\section{The full $GW$ kernel and the derivative of the screened interaction}

\subsection{Premises and conventions}

The kernel of the Bethe--Salpeter equation is the functional derivative of the self-energy with respect to the Green's function $G$. The $GW$ self-energy depends on $G$ through an explicit factor and through the screened interaction $W$, so its derivative has two parts.

We consider electrons at zero temperature in a nondegenerate ground state and set $\hbar=1$. A numeral stands for position (or lattice site), spin and real time, $1=(x_1,\sigma_1,\tau_1)$. The integral $\int d1$ includes the sum over spin, and $\delta(1,2)$ includes the Kronecker delta of the spins. Products of two-point functions written without labels are operator products, $(AB)(1,2)=\int d3\,A(1,3)B(3,2)$. The time-ordered Green's function is $G(1,2)=-i\langle T\psi(1)\psi^\dagger(2)\rangle$. The derivation rests on four premises.

(i) The bare interaction is instantaneous, symmetric and independent of spin: $v(1,2)=v(x_1,x_2)\,\delta(\tau_1-\tau_2)=v(2,1)$.

(ii) The Green's function obeys the Dyson equation
\begin{equation}
G^{-1}=G_0^{-1}-u-\Sigma_H-\Sigma ,
\label{eq:dyson}
\end{equation}
where $G_0$ is the propagator of the one-body Hamiltonian. The source $u(1,2)$ is an arbitrary function of two labels and is set to zero after differentiation.

(iii) The Hartree and exchange-correlation self-energies are the following functionals of $G$:
\begin{align}
\Sigma_H(1,2)&=-i\,\delta(1,2)\int d3\,v(1,3)\,G(3,3^+), \label{eq:hartree}\\
\Sigma(1,2)&=i\,G(1,2)\,W(1^+,2), \label{eq:sigma}\\
W&=v+vPW, \label{eq:W}\\
P(1,2)&=-i\,G(1,2)\,G(2,1). \label{eq:P}
\end{align}
The superscript $+$ advances a time infinitesimally and fixes the order of operators at equal times. These shifts pass unchanged through every variation and are not written in the kernels.

(iv) The operator $1-vP$ is invertible, and $G$ is differentiable with respect to $u$. The values of $G$ at different pairs of labels are independent variables:
\begin{equation}
\frac{\delta G(1,2)}{\delta G(3,4)}=\delta(1,3)\,\delta(2,4).
\label{eq:basic}
\end{equation}

Two properties of $W$ follow for any such $G$. First, Eq.~\eqref{eq:W} gives $W=(1-vP)^{-1}v$, and the identity $(1-vP)v=v(1-Pv)$ turns this into $W=v(1-Pv)^{-1}$. Since $v$ and $P$ are symmetric, the two forms are transposes of each other, so that $W(1,2)=W(2,1)$. Second, the latter form reads $W=v+WPv$, and inserting it in Eq.~\eqref{eq:W} gives $W=v+v(P+PWP)v$. Both outer labels then belong to factors $v$, so $W(1,2)$ does not depend on $\sigma_1$ or $\sigma_2$.

\subsection{The Bethe--Salpeter equation}

Varying $GG^{-1}=1$ gives $\delta G=-G\,\delta(G^{-1})\,G$. With Eq.~\eqref{eq:dyson} this becomes
\begin{equation}
\delta G=G\,(\delta u+\delta\Sigma_H+\delta\Sigma)\,G .
\label{eq:dG}
\end{equation}
We define the response function, its free part and the kernel, with no factor of $i$ absorbed in any of them:
\begin{align}
L(1,2;3,4)&=\frac{\delta G(1,2)}{\delta u(3,4)},\qquad
L_0(1,2;3,4)=G(1,3)\,G(4,2),\\
K(1,2;3,4)&=\frac{\delta[\Sigma_H(1,2)+\Sigma(1,2)]}{\delta G(3,4)} .
\end{align}
Four-point functions multiply as $(AB)(1,2;3,4)=\int d5\,d6\,A(1,2;5,6)B(5,6;3,4)$, and they act on a two-point function through their second pair of labels. By premise (iii) the self-energies depend on $u$ through $G$, so the chain rule gives $\delta\Sigma_H+\delta\Sigma=K\,\delta G=KL\,\delta u$. Equation~\eqref{eq:dG} holds for every $\delta u$ and is therefore the Bethe--Salpeter equation
\begin{equation}
L=L_0+L_0KL .
\label{eq:bse}
\end{equation}
Here $L_0$ and $K$ are evaluated at the solution of Eq.~\eqref{eq:dyson} for $u=0$. We write $K=K_H+\Xi$ with $\Xi=\delta\Sigma/\delta G$. Equation~\eqref{eq:hartree} is linear in $G$, and Eq.~\eqref{eq:basic} gives
\begin{equation}
K_H(1,2;3,4)=-i\,v(1,3)\,\delta(1,2)\,\delta(3,4).
\label{eq:KH}
\end{equation}

\subsection{Derivative of the $GW$ self-energy}

The product rule applied to Eq.~\eqref{eq:sigma} yields
\begin{equation}
\delta\Sigma(1,2)=i\,\delta G(1,2)\,W(1,2)+i\,G(1,2)\,\delta W(1,2).
\label{eq:product}
\end{equation}
To find $\delta W$ we vary Eq.~\eqref{eq:W} at fixed $v$, which gives $\delta W=v\,\delta P\,W+vP\,\delta W$. Moving the last term to the left and applying $(1-vP)^{-1}$ leaves
\begin{equation}
\delta W=(1-vP)^{-1}v\,\delta P\,W=W\,\delta P\,W .
\label{eq:dW}
\end{equation}
This step uses the inverse of $1-vP$ and needs no inverse of $v$.

The polarisation contains two factors $G$, and each contributes a term:
\begin{align}
\frac{\delta P(5,6)}{\delta G(3,4)}
&=-i\,\bigl[\delta(5,3)\delta(6,4)\,G(6,5)+G(5,6)\,\delta(6,3)\delta(5,4)\bigr]\nonumber\\
&=-i\,G(4,3)\,\bigl[\delta(5,3)\delta(6,4)+\delta(5,4)\delta(6,3)\bigr].
\label{eq:dP}
\end{align}
In the first term the delta functions turn $G(6,5)$ into $G(4,3)$, and in the second they turn $G(5,6)$ into the same function. Inserting Eq.~\eqref{eq:dP} in $\delta W(1,2)=\int d5\,d6\,W(1,5)\,\delta P(5,6)\,W(6,2)$ and integrating over the labels 5 and 6, we obtain
\begin{equation}
\frac{\delta W(1,2)}{\delta G(3,4)}
=-i\,G(4,3)\,\bigl[W(1,3)W(4,2)+W(1,4)W(3,2)\bigr].
\label{eq:dWdG}
\end{equation}
In Eq.~\eqref{eq:product} this is multiplied by $iG(1,2)$, and $i\cdot(-i)=1$. The full $GW$ kernel is therefore $\Xi=\Xi^{(1)}+\Xi^{(2)}$, with
\begin{align}
\Xi^{(1)}(1,2;3,4)&=i\,W(1,2)\,\delta(1,3)\,\delta(2,4),
\label{eq:Xi1}\\
\Xi^{(2)}(1,2;3,4)&=G(1,2)\,G(4,3)\,\bigl[W(1,3)W(4,2)+W(1,4)W(3,2)\bigr].
\label{eq:Xi2}
\end{align}
The superscript counts the explicit factors of $W$. The two products in Eq.~\eqref{eq:Xi2} are the two ways of joining the ends of the line $G(1,2)$ to the ends of the line $G(4,3)$ by screened interactions. Because $W$ is symmetric, each part obeys the reciprocity relation $\Xi^{(n)}(1,2;3,4)=\Xi^{(n)}(4,3;2,1)$.

The Dyson equation was not used between Eqs.~\eqref{eq:product} and \eqref{eq:Xi2}. These equations are thus identities of the functional $\Sigma[G]$ and hold at any $G$ for which $1-vP$ is invertible, whether or not that $G$ is self-consistent.

\subsection{The dropped term and its order}

Setting $\delta W/\delta G$ to zero removes $\Xi^{(2)}$ and leaves the truncated kernel $\tilde K=K_H+\Xi^{(1)}$. By Eq.~\eqref{eq:product}, its response function $\tilde L=(1-L_0\tilde K)^{-1}L_0$ describes a system in which $W$ is held at its unperturbed value while $G$ responds to the source. We assume that this inverse exists. Writing Eq.~\eqref{eq:bse} as $(1-L_0\tilde K)L=L_0+L_0\Xi^{(2)}L$ and applying the inverse gives
\begin{equation}
L=\tilde L+\tilde L\,\Xi^{(2)}L .
\label{eq:Ltilde}
\end{equation}

The dropped term is of second order in $W$. To count orders of the bare interaction, replace $v$ by $\lambda v$ at fixed $G$. Then $W=\lambda v+\lambda^2vPv+O(\lambda^3)$, and
\begin{align}
\Xi^{(1)}&=i\,\bigl[\lambda\,v(1,2)+\lambda^2(vPv)(1,2)\bigr]\,\delta(1,3)\,\delta(2,4)+O(\lambda^3),\\
\Xi^{(2)}&=\lambda^2\,G(1,2)\,G(4,3)\,\bigl[v(1,3)v(4,2)+v(1,4)v(3,2)\bigr]+O(\lambda^3).
\end{align}
The truncated and full kernels agree through first order in $\lambda$, and Eq.~\eqref{eq:Ltilde} gives $L-\tilde L=L_0\Xi^{(2)}L_0+O(\lambda^3)$. The dropped term enters at the same order, $\lambda^2$, as the first screening correction that is kept in $\Xi^{(1)}$.

\subsection{Singlet and triplet channels}

We now add a fifth premise: (v) the unperturbed system is spin-unpolarised, in the sense that
\begin{equation}
G(1,2)=\delta_{\sigma_1\sigma_2}\,g(\bar1,\bar2),\qquad \bar1=(x_1,\tau_1).
\label{eq:unpol}
\end{equation}
The variation $\delta G$ remains an arbitrary $2\times2$ matrix in spin. We expand it in the unit matrix and the Pauli matrices $\hat\sigma^k$,
\begin{equation}
\delta G=\delta g_0\,\mathbf{1}+\sum_{k=x,y,z}\delta g_k\,\hat\sigma^k .
\end{equation}
Under spin rotations $\delta g_0$ is a scalar and the three $\delta g_k$ form a vector. They define the singlet and the triplet channel, respectively.

Since $v$ and $W$ carry no spin dependence, the spin factors of the four-point functions come from the delta functions and from Eq.~\eqref{eq:unpol}. In $L_0$ and $\Xi^{(1)}$ the factor is $\delta_{\sigma_1\sigma_3}\delta_{\sigma_2\sigma_4}$. In $K_H$ it is $\delta_{\sigma_1\sigma_2}\delta_{\sigma_3\sigma_4}$, and the product $G(1,2)G(4,3)$ gives $\Xi^{(2)}$ this same factor. On a spin matrix $M$ the two factors act as
\begin{equation}
\sum_{\sigma_3\sigma_4}\delta_{\sigma_1\sigma_3}\delta_{\sigma_2\sigma_4}M_{\sigma_3\sigma_4}=M_{\sigma_1\sigma_2},\qquad
\sum_{\sigma_3\sigma_4}\delta_{\sigma_1\sigma_2}\delta_{\sigma_3\sigma_4}M_{\sigma_3\sigma_4}=\delta_{\sigma_1\sigma_2}\operatorname{tr}M .
\end{equation}
The first is the identity. The second multiplies the unit matrix by 2 and annihilates the traceless Pauli matrices. Equation~\eqref{eq:bse} therefore separates into one singlet and three identical triplet equations, each with free part $g(\bar1,\bar3)g(\bar4,\bar2)$ and with the kernels
\begin{align}
K^{T}&=i\,W(\bar1,\bar2)\,\delta(\bar1,\bar3)\,\delta(\bar2,\bar4),
\label{eq:KT}\\
K^{S}&=K^{T}-2i\,v(\bar1,\bar3)\,\delta(\bar1,\bar2)\,\delta(\bar3,\bar4)\nonumber\\
&\quad+2\,g(\bar1,\bar2)\,g(\bar4,\bar3)\,\bigl[W(\bar1,\bar3)W(\bar4,\bar2)+W(\bar1,\bar4)W(\bar3,\bar2)\bigr].
\label{eq:KS}
\end{align}
The dropped term is absent from the triplet kernel. By Eq.~\eqref{eq:Ltilde}, the triplet parts of $L$ and $\tilde L$ coincide to all orders in $W$, and so do their poles.

The role of premise (v) appears in the spin-summed polarisation $\bar P=\sum_{\sigma_1\sigma_2}P$, which determines $W$ through $W=v+v\bar PW$ in the barred labels. For a spin-diagonal $G$ with components $g_\uparrow$ and $g_\downarrow$, the variation $\delta G=\delta g_z\,\hat\sigma^z$ produces
\begin{equation}
\delta\bar P(\bar1,\bar2)=-i\,\bigl[\delta g_z(\bar1,\bar2)\,d(\bar2,\bar1)+d(\bar1,\bar2)\,\delta g_z(\bar2,\bar1)\bigr],\qquad d=g_\uparrow-g_\downarrow .
\end{equation}
For $d=0$ the changes of screening by the two spin species cancel.

\subsection{Illustration: the Hubbard dimer}

The model has two electrons on two sites $m,n\in\{A,B\}$, with hopping $t>0$ and repulsion $U>0$:
\begin{equation}
H=-t\sum_\sigma\bigl(c^\dagger_{A\sigma}c_{B\sigma}+c^\dagger_{B\sigma}c_{A\sigma}\bigr)
+\frac U2\sum_{m\sigma\sigma'}c^\dagger_{m\sigma}c^\dagger_{m\sigma'}c_{m\sigma'}c_{m\sigma}.
\end{equation}
The equal-spin interaction terms vanish as operators. We keep them so that $v_{mn}=U\delta_{mn}$ satisfies premise (i), and the results refer to this choice of $v$.

We evaluate the kernel at the propagator of the hopping term with the bonding orbital doubly occupied. The uniform Hartree and exchange potentials, $U$ and $-U/2$, are absorbed in the zero of energy. With the transform $g(\omega)=\int d\tau\,e^{i\omega\tau}g(\tau)$ and $\eta\to0^+$,
\begin{equation}
g=(\mathbf{1}-Q)\,g_b+Q\,g_a,\qquad
g_b=\frac1{\omega+t-i\eta},\qquad g_a=\frac1{\omega-t+i\eta},
\end{equation}
where the site matrix $Q$, with $Q_{AA}=Q_{BB}=1/2$ and $Q_{AB}=Q_{BA}=-1/2$, projects on the antibonding orbital. The quantity to be computed is $KL_0\,\delta u$, the change of the self-energy in the first iteration of Eq.~\eqref{eq:bse}, for a static source.

\paragraph{Screening.} The elementwise products of the projectors are
\begin{equation}
Q_{mn}(\mathbf{1}-Q)_{mn}=\tfrac12Q_{mn},\qquad Q_{mn}Q_{mn}=\tfrac12(\mathbf{1}-Q)_{mn}.
\label{eq:proj}
\end{equation}
Each spin contributes $-i\int(d\omega'/2\pi)\,g_{mn}(\omega'+\omega)\,g_{nm}(\omega')$ to $\bar P_{mn}(\omega)$. Terms with both poles in the same half-plane vanish, and the two mixed terms give $\tfrac12Q\,[1/(\omega-2t)-1/(\omega+2t)]$. Summing over spin and solving Eq.~\eqref{eq:W} in the subspaces of $Q$ and $\mathbf{1}-Q$, we find
\begin{equation}
\bar P=\frac{4t}{\omega^2-4t^2}\,Q,\qquad
W=U\,\mathbf{1}+\frac{4tU^2}{\omega^2-\Omega^2}\,Q,\qquad
\Omega=2\sqrt{t(t+U)} .
\label{eq:Wdimer}
\end{equation}
In these denominators $2t$ and $\Omega$ carry the imaginary part $-i\eta$.

\paragraph{Choice of source.} Site energies $\pm\Delta$ move the levels to $\pm\epsilon$, with $\epsilon=\sqrt{t^2+\Delta^2}$, and multiply the elementwise product of the occupied and empty projectors by $t^2/\epsilon^2$. Then $\bar P=4t^2Q/[\epsilon(\omega^2-4\epsilon^2)]$ is even in $\Delta$, so $\delta\bar P=0$ and $\Xi^{(2)}$ contributes nothing for this source, even in the singlet channel. We therefore take a change of the hopping, $t\to t+\delta t_\sigma$. It has a singlet part $\delta t_S=(\delta t_\uparrow+\delta t_\downarrow)/2$ and a triplet part $(\delta t_\uparrow-\delta t_\downarrow)/2$.

This source shifts the antibonding level by $\delta t_\sigma$, and $L_0\,\delta u$ has the components $\delta g_b=-g_b^2\,\delta t_\sigma$ and $\delta g_a=g_a^2\,\delta t_\sigma$. The site occupations are unchanged, so neither $K_H$ nor the constant part of $W$ contributes. Differentiating each spin's share of $\bar P$, and using in Eq.~\eqref{eq:dW} the eigenvalue $U(\omega^2-4t^2)/(\omega^2-\Omega^2)$ of $W$ in the subspace of $Q$, gives
\begin{equation}
\delta\bar P=\frac{4(\omega^2+4t^2)}{(\omega^2-4t^2)^2}\,Q\,\delta t_S,\qquad
\delta W=\frac{4U^2(\omega^2+4t^2)}{(\omega^2-\Omega^2)^2}\,Q\,\delta t_S .
\label{eq:dWdimer}
\end{equation}
The triplet part has dropped out, as Eq.~\eqref{eq:KT} requires.

\paragraph{The two parts of the kernel.} By Eq.~\eqref{eq:proj}, a term $f(\omega)Q$ in $W$, with $f$ even, adds $\tfrac i2\int(d\omega'/2\pi)\,g_b(\omega+\omega')f(\omega')$ to the antibonding element $\Sigma_a=\operatorname{tr}(Q\Sigma)$. All the required integrals follow from
\begin{equation}
J(z,\Omega)=i\int\frac{d\omega'}{2\pi}\,
\frac1{(z+\omega'-i\eta)\,[\omega'^2-(\Omega-i\eta)^2]}
=\frac1{2\Omega(z+\Omega)},
\end{equation}
where $z=\omega+t$ and the contour has been closed in the lower half-plane around the pole $\omega'=\Omega-i\eta$. The unperturbed correlation self-energy is $\Sigma_a^c=2tU^2J=tU^2/[\Omega(z+\Omega)]$.

The kept term of Eq.~\eqref{eq:product} contains $-g_b^2=\partial g_b/\partial z$, and hence
\begin{equation}
\delta\Sigma^{(1)}_{a\sigma}=2tU^2\,\frac{\partial J}{\partial z}\,\delta t_\sigma
=-\frac{tU^2}{\Omega(z+\Omega)^2}\,\delta t_\sigma .
\label{eq:dS1}
\end{equation}
For the dropped term we write $\omega^2+4t^2=(\omega^2-\Omega^2)+(\Omega^2+4t^2)$ in Eq.~\eqref{eq:dWdimer} and generate the double pole by applying $(2\Omega)^{-1}\partial/\partial\Omega$ to the simple one. With $\Omega^2-4t^2=4tU$ this gives
\begin{equation}
\delta\Sigma^{(2)}_{a\sigma}
=2U^2\Bigl[J+\frac{\Omega^2+4t^2}{2\Omega}\,\frac{\partial J}{\partial\Omega}\Bigr]\delta t_S
=\frac{2tU^2\,(Uz-2t\Omega)}{\Omega^3(z+\Omega)^2}\,\delta t_S .
\label{eq:dS2}
\end{equation}
For $\delta t_\uparrow=\delta t_\downarrow$ the coefficients in Eqs.~\eqref{eq:dS1} and \eqref{eq:dS2} add up to the derivative of $\Sigma_a^c$ with respect to $t$ at fixed $\omega$ and $U$, including the dependence of $\Omega$ on $t$.

At the antibonding level, $\omega=t$, we define dimensionless vertex corrections by $\delta\Sigma^{(1)}_{a\sigma}=\Lambda_1\,\delta t_\sigma$ and $\delta\Sigma^{(2)}_{a\sigma}=\Lambda_2\,\delta t_S$. The triplet correction is $\Lambda_1$ and the singlet correction is $\Lambda_1+\Lambda_2$. In terms of $y=\Omega/2t=\sqrt{1+U/t}$,
\begin{equation}
\Lambda_1=-\frac{(y-1)^2}{8y},\qquad
\Lambda_2=-\frac{(y-1)^2(1+2y-y^2)}{8y^3},\qquad
\frac{\Lambda_2}{\Lambda_1}=\frac2y+\frac1{y^2}-1 .
\label{eq:Lambda}
\end{equation}
Table~\ref{tab:dimer} lists these quantities.

\begin{table}[h]
\centering
\caption{Vertex corrections of the half-filled Hubbard dimer for a static change of the hopping, from Eq.~\eqref{eq:Lambda}. The truncated kernel gives $\Lambda_1$ in both channels.}
\label{tab:dimer}
\begin{tabular}{rrrrrr}
\hline
$U/t$ & $\Omega/t$ & $\Lambda_1$ (triplet) & $\Lambda_2$ & $\Lambda_1+\Lambda_2$ (singlet) & $\Lambda_2/\Lambda_1$\\
\hline
0.25 & 2.236 & $-0.00156$ & $-0.00247$ & $-0.00403$ & $1.589$\\
1 & 2.828 & $-0.01517$ & $-0.01386$ & $-0.02903$ & $0.914$\\
2 & 3.464 & $-0.03868$ & $-0.01887$ & $-0.05755$ & $0.488$\\
4 & 4.472 & $-0.08541$ & $-0.00807$ & $-0.09348$ & $0.094$\\
8 & 6.000 & $-0.16667$ & $0.03704$ & $-0.12963$ & $-0.222$\\
16 & 8.246 & $-0.29571$ & $0.13487$ & $-0.16083$ & $-0.456$\\
\hline
\end{tabular}
\end{table}

For $U/t\to0$ the leading terms are $\Lambda_1=-U^2/(32t^2)$ and $\Lambda_2=-U^2/(16t^2)$. Both are of second order because the first-order kernel gives zero for this source. The ratio $\Lambda_2/\Lambda_1$ decreases monotonically from 2 towards $-1$ as $U/t$ grows. It passes through 1 at $U/t=\sqrt3/2=0.866$ and changes sign at $U/t=2(1+\sqrt2)=4.83$. For $U/t\to\infty$ the triplet correction grows in magnitude as $y/8$, whereas the singlet correction $-(2y^3-3y^2+1)/(8y^3)$ tends to $-1/4$. In this model the truncated kernel thus reproduces the triplet correction of the full $GW$ kernel at every $U/t$, while it gives 0.386 times the singlet correction at $U/t=0.25$ and 1.84 times that correction at $U/t=16$.

The singlet and triplet curves in the figure cross at $U/t=4.83$, where the dropped term $\Lambda_2$ passes through zero. The curves are the vertex corrections of Eq.~\eqref{eq:Lambda} as functions of $U/t$, for a static change of the hopping and at $\omega=t$. Since the truncated kernel gives $\Lambda_1$ in both channels, it underestimates the magnitude of the singlet correction below the crossing and overestimates it above, where the singlet curve flattens while $\Lambda_1$ keeps falling.

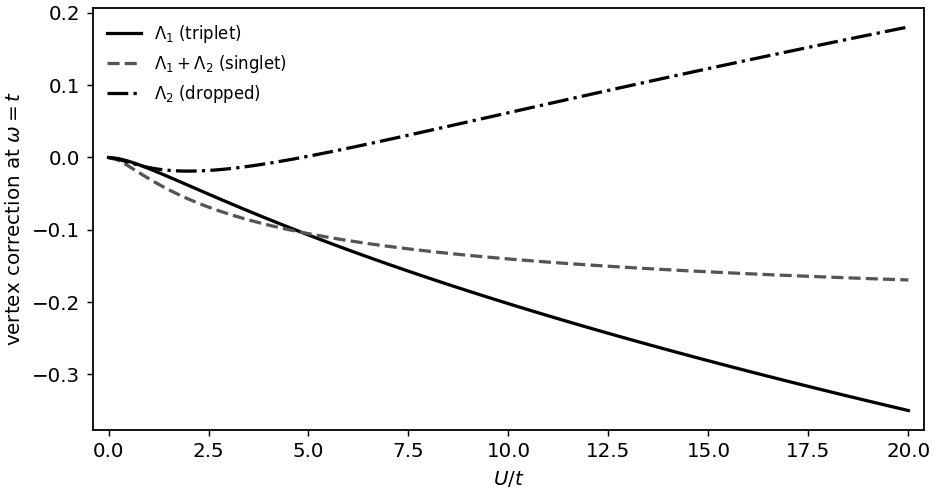

